# Heat flow through a square grid with failed solder joints

## Problem

A planar heat-spreading layer consists of metal pads on a square lattice. Each interior pad is connected to its four nearest neighbours by solder joints, so the coordination number is $z=4$. The pads are treated as isothermal, and heat moves from pad to pad through the joints alone.

The following data describe a model system.

| Quantity | Symbol | Value |
|---|---|---|
| Joint diameter | $d$ | 100 µm |
| Joint length along the heat flow | $\ell$ | 100 µm |
| Solder conductivity (assumed) | $k$ | 50 W/(m K) |
| Joints in series from hot rail to cold rail | $N_\parallel$ | 40 |
| Parallel rows | $N_\perp$ | 20 |
| Heat flow from rail to rail | $Q$ | 50 mW |
| Fraction of intact joints | $p$ | 0.8 |
| Permitted temperature drop between the rails | $\Delta T_\text{max}$ | 60 K |
| Conductance of a failed joint, part (e) only (assumed) | $g_1$ | 0.04 mW/K |

Both rails are isothermal, the side edges are insulated, and the state is steady. Each joint is intact with probability $p$, independently of the others. In parts (a) to (d) a failed joint carries no heat.

**(a)** Find the conductance $g_0$ of an intact joint and the temperature drop across the grid when all joints are intact.

**(b)** Derive the effective conductance per joint, $g$, from single-bond self-consistency, and find the fraction $p$ at which it vanishes.

**(c)** Find the temperature drop across the grid at the given $p$, and the mean drop across an intact and across a failed joint that lies along the heat flow.

**(d)** Which fraction of failed joints brings the grid to the permitted drop?

**(e)** Now let each failed joint keep the conductance $g_1$. Find $g$ at the given $p$ and at $p=1/2$.

## Solution

### (a) The intact grid

A joint is a cylinder with uniform axial heat flow, so

$$g_0=\frac{k\,\pi d^2}{4\,\ell}.$$

The units are W/(m K) × m²/m = W/K. With the data, $g_0$ = 3.93 mW/K.

In a uniform grid between isothermal rails, pads in the same column have equal temperatures. The transverse joints then carry no heat. Each row has $N_\parallel$ equal conductances in series, and $N_\perp$ rows act in parallel. For a conductance $g$ per joint,

$$G=g\,\frac{N_\perp}{N_\parallel},\qquad \Delta T=\frac{Q}{G}=\frac{Q\,N_\parallel}{g\,N_\perp}.$$

Setting $g=g_0$ gives a drop of 25.5 K for the intact grid.

### (b) The effective conductance

The disordered lattice is replaced by a uniform one in which every joint has conductance $g$. The value of $g$ is fixed by a condition: when one joint of the uniform lattice is given its true, random conductance, the extra temperature difference across it must average to zero.

**Step 1: resistance between neighbouring pads.** The derivation holds for an infinite planar or three-dimensional lattice with one pad per cell, $z>2$ neighbours per pad, and all joint directions equivalent by symmetry. Let $\mathbf b$ run over the $z$ neighbour vectors, and let $\mathbf a$ be one of them. Heat $q$ enters at the origin and leaves at $\mathbf a$. Conservation of heat at pad $\mathbf r$ reads

$$g\sum_{\mathbf b}\left(T_{\mathbf r}-T_{\mathbf r+\mathbf b}\right)=q\left(\delta_{\mathbf r,\mathbf 0}-\delta_{\mathbf r,\mathbf a}\right).$$

Write $T_{\mathbf r}=\langle \hat T(\mathbf k)\,e^{i\mathbf k\cdot\mathbf r}\rangle$, where the brackets denote the mean over the Brillouin zone. The vectors $\mathbf b$ come in opposite pairs, so the sine terms cancel and

$$g\,S(\mathbf k)\,\hat T(\mathbf k)=q\left(1-e^{-i\mathbf k\cdot\mathbf a}\right),\qquad S(\mathbf k)=\sum_{\mathbf b}\left(1-\cos\mathbf k\cdot\mathbf b\right).$$

The resistance between the two pads is therefore

$$R_{\mathbf a}=\frac{T_{\mathbf 0}-T_{\mathbf a}}{q}=\frac1g\left\langle\frac{2\left(1-\cos\mathbf k\cdot\mathbf a\right)}{S(\mathbf k)}\right\rangle.$$

Summing over all $z$ choices of $\mathbf a$ turns the numerator into $2S$, and the sum of the resistances is $2/g$. By symmetry the $z$ resistances are equal, so

$$R=\frac{2}{z\,g}.$$

For the square lattice this can be confirmed by direct integration. With $\theta$ and $\phi$ as the two phase angles, the mean of $1/(A-\cos\phi)$ over $\phi$ is $1/\sqrt{A^2-1}$ for $A>1$. Taking $A=2-\cos\theta$ leaves

$$gR=\frac1\pi\int_0^\pi\sqrt{\frac{1-\cos\theta}{3-\cos\theta}}\;d\theta=\frac12,$$

which agrees with $2/z$ at $z=4$.

**Step 2: the lattice seen by one joint.** The conductance between neighbouring pads is $1/R=zg/2$. It is the sum of the direct joint, $g$, and all other paths. The other paths together contribute

$$G'=\alpha g,\qquad \alpha=\frac z2-1.$$

**Step 3: one joint is changed.** Let the uniform lattice carry a steady heat flow, with a drop $\Delta$ across the chosen joint from its hot pad to its cold pad. Replace this joint by one of conductance $g_i$. At the old temperatures it would carry $g_i\Delta$ instead of $g\Delta$. The surplus $(g-g_i)\Delta$ is left at the hot pad, and the same amount is missing at the cold pad.

By linearity, the temperature change is the response to this source and sink. Between the two pads the altered lattice has conductance $g_i+\alpha g$, so the extra drop is

$$\delta_i=\Delta\,\frac{g-g_i}{g_i+\alpha g}.$$

**Step 4: the average.** The condition $\langle\delta_i\rangle=0$ gives, for conductances $g_0$ with probability $p$ and $g_1$ with probability $1-p$,

$$p\,\frac{g-g_0}{g_0+\alpha g}+(1-p)\,\frac{g-g_1}{g_1+\alpha g}=0.$$

The factor $\Delta$ has cancelled, so the same condition serves every joint direction with a nonzero drop. Multiplying by both denominators and collecting powers of $g$ yields

$$\alpha g^2-Bg-g_0g_1=0,$$

$$B=g_0\left(\frac{pz}{2}-1\right)+g_1\left(\frac{(1-p)z}{2}-1\right).$$

For $g_1>0$ the product of the roots is $-g_0g_1/\alpha<0$. There is thus one positive root,

$$g=\frac{B+\sqrt{B^2+4\alpha g_0g_1}}{2\alpha}.$$

**Step 5: open joints.** As $g_1\to0$, $B$ tends to $B_0=g_0(pz/2-1)$ and the root tends to $(B_0+|B_0|)/(2\alpha)$. This limit is zero for $B_0\le0$ and $B_0/\alpha$ for $B_0>0$. Hence

$$\boxed{\,g=\begin{cases}g_0\,\dfrac{p-2/z}{1-2/z}, & p>2/z,\\ 0, & p\le 2/z.\end{cases}}$$

The effective conductance vanishes at the threshold $p=2/z$. For the square grid the threshold is $p=1/2$, and above it

$$g=g_0(2p-1).$$

### (c) The grid with failed joints

The effective conductance of the infinite lattice is now assigned to every joint of the finite grid. At $p$ = 0.8, the effective conductance per joint is $g$ = 2.36 mW/K. The formula of part (a) then gives

$$\Delta T=\frac{Q\,N_\parallel}{g\,N_\perp},$$

that is, 42.4 K. The drop has grown by the factor $1/(2p-1)$ = 1.67, although the fraction of failed joints is 0.2.

The mean drop per joint along the heat flow is $\Delta=\Delta T/N_\parallel$ = 1.06 K. Adding the extra drop from Step 3 gives, for a joint of conductance $g_i$,

$$\Delta_i=\Delta+\delta_i=\Delta\,\frac{(1+\alpha)g}{g_i+\alpha g}.$$

With $\alpha=1$ this becomes:

- intact joint: $\Delta_0=2g\Delta/(g_0+g)$ = 0.796 K;
- failed joint: $\Delta_1=2\Delta$ = 2.12 K.

Two balances check these values. The weighted mean $p\Delta_0+(1-p)\Delta_1$ returns $\Delta$. The mean heat flow per joint position, $p\,g_0\Delta_0$, equals $g\Delta=Q/N_\perp$ = 2.50 mW. An intact joint along the flow therefore carries $Q/(pN_\perp)$ = 3.12 mW on average.

The same formula gives the drop between the rails for other intact fractions:

| $p$ | $g$ (mW/K) | $\Delta T$ (K) |
|---|---|---|
| 0.9 | 3.14 | 31.8 |
| 0.8 | 2.36 | 42.4 |
| 0.7 | 1.57 | 63.7 |
| 0.6 | 0.785 | 127 |

### (d) The permitted fraction of failures

Let $\Delta T_0$ be the drop of the intact grid from part (a). At fixed heat flow, $\Delta T=\Delta T_0/(2p-1)$. Setting $\Delta T=\Delta T_\text{max}$ and solving for $p$ gives

$$p_\text{min}=\frac12\left(1+\frac{\Delta T_0}{\Delta T_\text{max}}\right).$$

The ratio of temperatures has no unit, as a fraction requires. The result is $p_\text{min}$ = 0.712, so the permitted fraction of failed joints is $1-p_\text{min}$ = 0.288. The temperature limit is reached before the threshold, because $p_\text{min}>1/2$.

### (e) Failed joints that still conduct

For $z=4$, $\alpha=1$ and $B=(2p-1)(g_0-g_1)$. The positive root from Step 4 becomes

$$g=\frac{(2p-1)(g_0-g_1)+\sqrt{(2p-1)^2(g_0-g_1)^2+4g_0g_1}}{2}.$$

Each term under the root has the unit (W/K)², so $g$ comes out in W/K. At $p$ = 0.8 the result is $g$ = 2.40 mW/K, and the drop between the rails is 41.7 K.

At $p=1/2$ the terms with $2p-1$ vanish, which leaves

$$g=\sqrt{g_0g_1},$$

or 0.396 mW/K. The residual conductance thus replaces the zero at the threshold by the geometric mean of the two joint conductances.

The sharp corner at $p=1/2$ for open failed joints is rounded off when each failed joint keeps the conductance $g_1$ = 0.04 mW/K. The two curves show the effective conductance $g$ of the square grid against the intact fraction $p$, with $g_0$ = 3.93 mW/K held fixed.

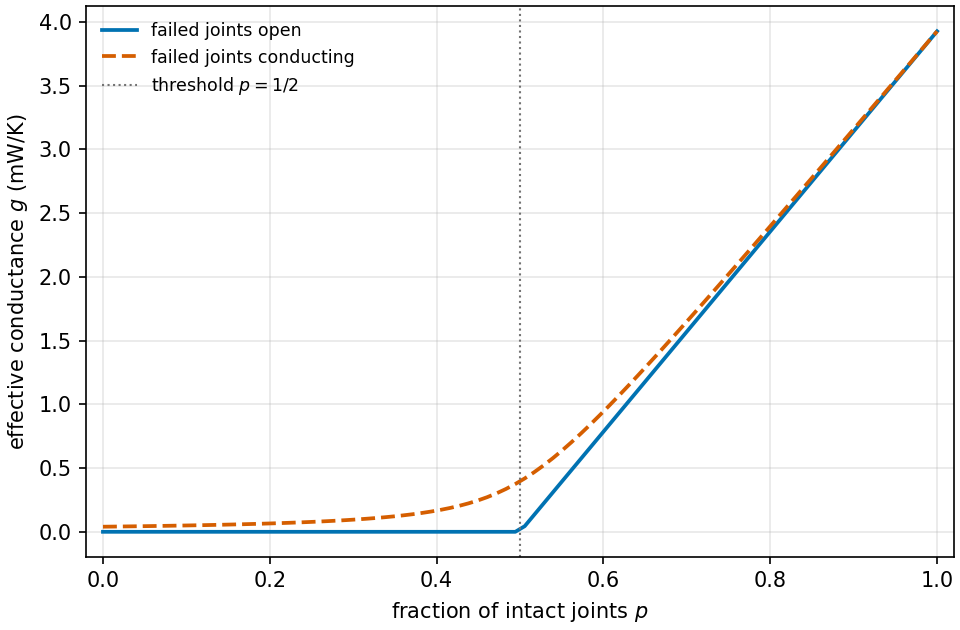

## Results

| Part | Quantity | Value |
|---|---|---|
| (a) | Intact joint, $g_0$ | 3.93 mW/K |
| (a) | Drop, all joints intact | 25.5 K |
| (b) | Threshold, square grid | $p=1/2$ |
| (c) | Drop at $p$ = 0.8, failed joints open | 42.4 K |
| (d) | Permitted fraction of failed joints | 0.288 |
| (e) | $g$ at $p$ = 0.8, failed joints conducting | 2.40 mW/K |
| (e) | $g$ at $p=1/2$, failed joints conducting | 0.396 mW/K |

These values belong to the model with the assumed $k$ and $g_1$. They rest on isothermal pads, independent failures, single-bond self-consistency, and the use of the infinite-lattice conductance in the finite grid.